# Placing 19 dislocations with two formulas

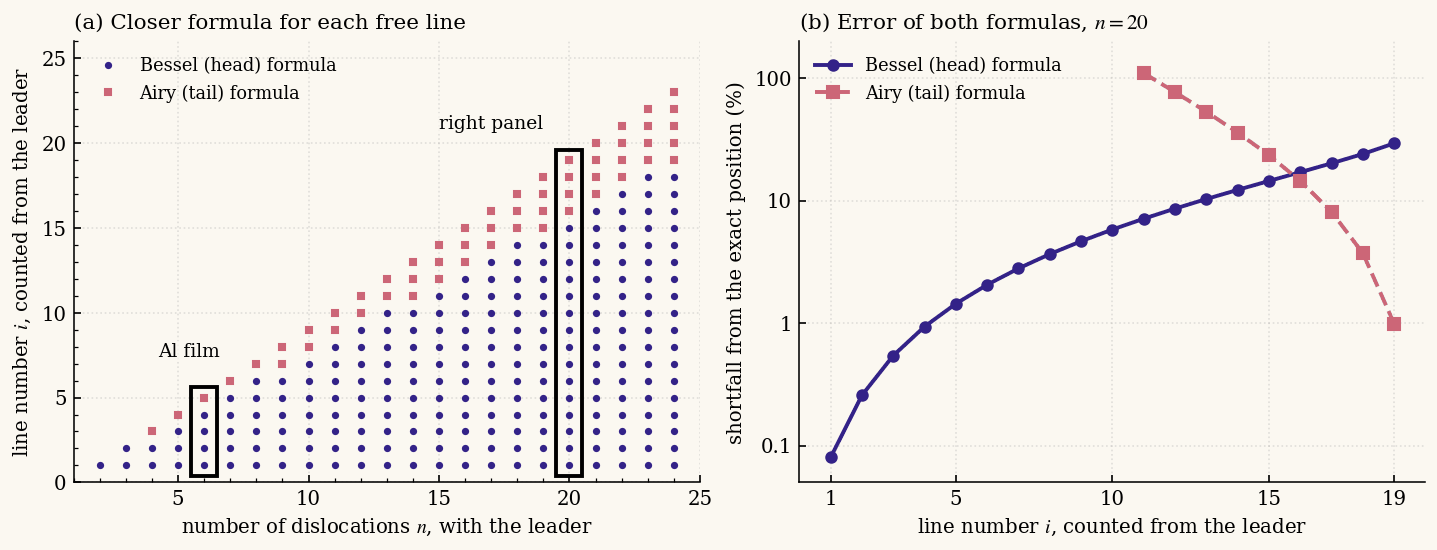

Dislocations are line defects in a crystal. Here $n$ identical, parallel ones share a slip plane in an isotropic elastic model. The leader is locked at $x=0$, and a uniform stress pushes the free lines towards it, against their mutual repulsion. They come to rest at positions $x>0$.

Two approximate formulas give these positions. The Bessel formula is built for the head of the pile-up, near the leader, and the Airy formula for its far end. Panel (b) compares both with the exact equilibrium for $n=20$.

**Question.** You have computed both values of $x$ for each of the 19 free lines, but you don't have the exact positions. Which rule gives the smallest error on every line?

**A.** Use Bessel for lines 1 to 10 and Airy for lines 11 to 19.

**B.** Use Bessel for all the lines.

**C.** Take the larger of the two values of $x$, line by line.

**D.** Average the two values near the crossing of the curves, and use the curve that is lower elsewhere.

## Answer: C

The vertical axis of panel (b) shows a *shortfall*: both formulas place the lines too close to the leader. The larger $x$ is therefore always the better one, and the rule changes formula by itself where the curves cross.

The common sign has a reason. Both formulas approximate the same wave-like equation, whose zeros mark the lines. The Bessel version counts outward from the leader with too short a wavelength, so its lines don't get far enough. The Airy version counts inward from the far end with too long a wavelength, so its lines come in too far.

The rule is weakest beside the crossing, where the better formula is still about 15% short. That is half the worst error of Bessel alone.

## Why the others fail

**A** changes over too early. Look at the first salmon square in panel (b): it lies above 100%. A shortfall of more than 100% means a negative $x$, so Airy puts that line on the wrong side of the leader. The boxed column at $n=20$ in panel (a) shows how few lines Airy should be given.

**B** works well for most of the pile-up but loses its end. At line 19 Bessel is about 30% short and Airy about 1%, so the overall length would be badly underestimated.

**D** would help if the two errors had opposite signs. Here the exact position lies beyond both values, so an average is always worse than the better of the two. At line 16, shortfalls of roughly 17% and 14% average to between 15% and 16%.